# Peak of a mediated bromobenzene reduction when the substrate runs out

## Question

I have an aromatic mediator P that is reduced reversibly to its radical anion Q. The radical anion passes an electron to bromobenzene, which loses bromide. Bromobenzene is dilute and the reaction is fast, so I expect a catalytic peak positive of the mediator's standard potential $E^0$. The steps are

$$\mathrm{P}+e^-\rightleftharpoons \mathrm{Q},\qquad \mathrm{Q}+\mathrm{C_6H_5Br}\xrightarrow{\,k\,}\mathrm{P}+\mathrm{C_6H_5^{\bullet}}+\mathrm{Br^-}.$$

I take the second step as irreversible, and I assume that a second Q reduces each phenyl radical at once, again giving back P. The assumed number of electrons taken by one bromobenzene is then $n=$ 2. Bromobenzene is not reduced directly at the electrode.

| Quantity | Value |
|---|---|
| temperature $T$ | 298 K |
| scan rate $v$, toward negative potentials | 0.1 V s⁻¹ |
| planar electrode area $S$ | 0.07 cm² |
| bulk bromobenzene $C_A$ | 1 mol m⁻³ |
| total mediator $C_P$ | 2 mol m⁻³ |
| diffusion coefficient of bromobenzene $D_A$ (assumed) | 10⁻⁵ cm² s⁻¹ |
| diffusion coefficient of P and of Q, $D_P$ (assumed) | 8 × 10⁻⁶ cm² s⁻¹ |
| rate constant $k$ (assumed) | 5 × 10⁵ m³ mol⁻¹ s⁻¹ |

The solution is unstirred, with enough supporting electrolyte that migration can be left out.

1. What is the peak current?
2. How far from $E^0$ does the peak lie?
3. What happens to both if I double the mediator concentration?

## Answer

Count reduction current as positive and write $f=F/RT$. The plan is to find the current from the thin layer where Q reacts, then let diffusion outside that layer fix how much bromobenzene is left.

### 1. The reaction layer

Let $A_0$ be the bromobenzene concentration at the electrode and $Q_0$ that of Q. Take three premises, which are checked at the end:

- the layer containing Q is thin compared with the diffusion layer of bromobenzene;
- the bromobenzene concentration is nearly uniform across it;
- $Q_0\ll C_P$.

Each reaction event removes $n$ radical anions, so in the steady state

$$D_P\frac{d^2Q}{dx^2}=nkA_0Q .$$

The solution that vanishes away from the electrode is

$$Q=Q_0e^{-x/\mu},\qquad \mu=\sqrt{\frac{D_P}{nkA_0}} .$$

The current is $FS$ times the flux of Q leaving the electrode:

$$i=FS\,\frac{D_PQ_0}{\mu}=FS\,Q_0\sqrt{nkA_0D_P}.\tag{1}$$

P and Q have equal diffusion coefficients, and every conversion of one gives the other, so their sum stays at $C_P$. With $Q_0\ll C_P$ the Nernst equation becomes

$$Q_0=C_P\,e^{-f(E-E^0)}.\tag{2}$$

### 2. Supply of bromobenzene

The layer consumes bromobenzene at the flux $J=i/(nFS)$. Define

$$\psi=\frac{i}{nFSC_A\sqrt{D_Afv}},\qquad \xi=-f(E-E^0)+\ln\Lambda,\qquad \Lambda=C_P\sqrt{\frac{kD_P}{n\,fv\,C_AD_A}} .$$

Since $E$ falls at the rate $v$, $\xi$ grows at the rate $fv$. Semi-infinite planar diffusion, with the scan started far positive of the peak, gives

$$\frac{A_0}{C_A}=1-I\psi,\qquad I\psi=\frac1{\sqrt\pi}\int_{-\infty}^{\xi}\frac{\psi(\eta)}{\sqrt{\xi-\eta}}\,d\eta .$$

Putting this and (2) into (1), and dividing by $nFSC_A\sqrt{D_Afv}$, leaves an equation without parameters:

$$\boxed{\psi=e^{\xi}\,(1-I\psi)^{1/2}}\tag{3}$$

### 3. Solving for the peak

Put $z=e^\xi$ and $\psi=\sum_{m\ge1}a_mz^m$. The substitution $\eta=\xi-u^2$ shows that $I e^{m\xi}=e^{m\xi}/\sqrt m$. Squaring (3) and comparing powers of $z$ gives $a_1=1$ and, for $m\ge2$,

$$2a_m=-\frac{a_{m-1}}{\sqrt{m-1}}-\sum_{j=2}^{m-1}a_ja_{m+1-j},$$

where the sum is empty for $m=2$. Thus $a_2=-1/2$, $a_3=(\sqrt2-1)/8$, and so on.

Sixteen terms give a maximum where $d\psi/dz=0$, at $z_p=$ 1.51. There

- $\psi_p=$ 0.609,
- $\xi_p=\ln z_p=$ 0.409.

Evaluating the semi-integral of this sum numerically at the maximum satisfies (3) to within one part in a thousand.

Returning to physical variables,

$$i_p=0.609\;nFSC_A\sqrt{\frac{D_AFv}{RT}},$$

$$E_p=E^0-0.409\,\frac{RT}{F}+\frac{RT}{2F}\ln\!\left[\frac{RT\,k\,C_P^2D_P}{n\,Fv\,C_AD_A}\right].$$

### 4. Numbers

**Peak current.** The pieces are

- $fv=Fv/RT=$ 3.89 s⁻¹,
- $\sqrt{D_Afv}=$ 6.24 × 10⁻⁵ m s⁻¹,
- $nFSC_A=$ 1.35 C m⁻¹.

The product of the last two has the unit C s⁻¹, which is A. Multiplying it by $\psi_p$ gives

**$i_p=$ 0.0513 mA.**

**Peak potential.** The bracket in the logarithm is $\Lambda^2$. Its numerator, written as $kC_P^2D_P$, and its denominator, written as $n\,fv\,C_AD_A$, both have the unit mol m⁻¹ s⁻², so it is a pure number:

- $\Lambda^2=$ 2.05 × 10⁵,
- $RT/F=$ 25.7 mV,
- $\tfrac12\ln\Lambda^2-\xi_p=$ 5.71.

Multiplying the last two values gives

**$E_p-E^0=$ 147 mV,**

so the peak lies positive of $E^0$.

The current reaches its maximum while some bromobenzene is still left at the electrode, 16 percent of the bulk value. The curves show $i/i_p$ and $A_0/C_A$ from the series solution of (3) against $E-E^0$, with $C_P=$ 2 mol m⁻³, $C_A=$ 1 mol m⁻³, $v=$ 0.1 V s⁻¹ and the other data of the table held fixed. The scan runs from right to left, and beyond the peak the current falls as $A_0$ continues to drop.

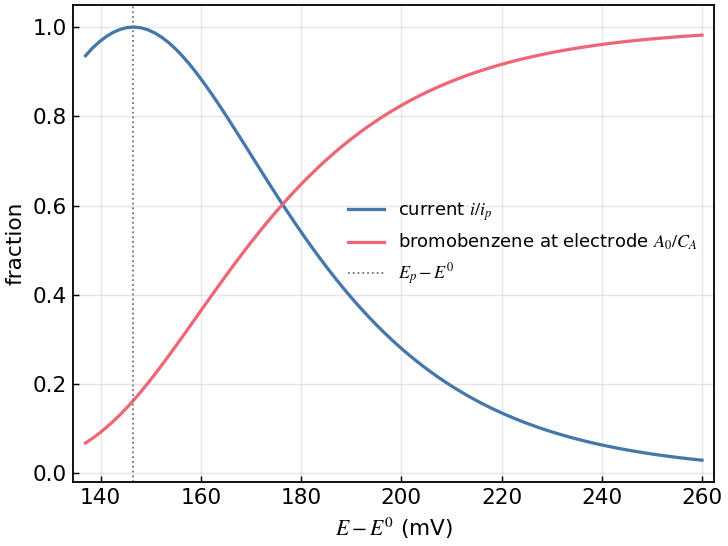

**Doubling the mediator.** $C_P$ does not appear in $i_p$, so the peak height stays the same. In $E_p$ it appears squared inside the logarithm, so the peak moves positive by $(RT/F)\ln2=$ 17.8 mV. More mediator brings the same depletion of bromobenzene earlier in the scan.

### 5. Checking the premises at the peak

Equation (2) gives $Q_0=$ 0.00664 mol m⁻³, and the semi-integral gives $A_0=$ 0.164 mol m⁻³.

- **Thin layer:** $\mu=$ 69.9 nm, against a diffusion length $\sqrt{D_A/fv}=$ 0.0160 mm.
- **Little mediator reduced:** $Q_0/C_P=$ 0.00332.
- **Uniform bromobenzene:** in the steady layer $nD_AA''=D_PQ''$, and no bromobenzene crosses the electrode surface. Integrating twice, and matching to the outer diffusion profile that extrapolates to $A_0$, gives

$$\frac{A(x)-A_0}{A_0}=\rho\left(e^{-x/\mu}+\frac{x}{\mu}\right),\qquad \rho=\frac{D_PQ_0}{nD_AA_0}.$$

Here $\rho=$ 0.0163, so the concentration at the electrode differs from $A_0$ by less than 2 percent.

All three premises therefore hold at the peak for these data. The peak current contains no $k$ because diffusion of bromobenzene sets its height, while $k$ sets the potential at which that supply is used up.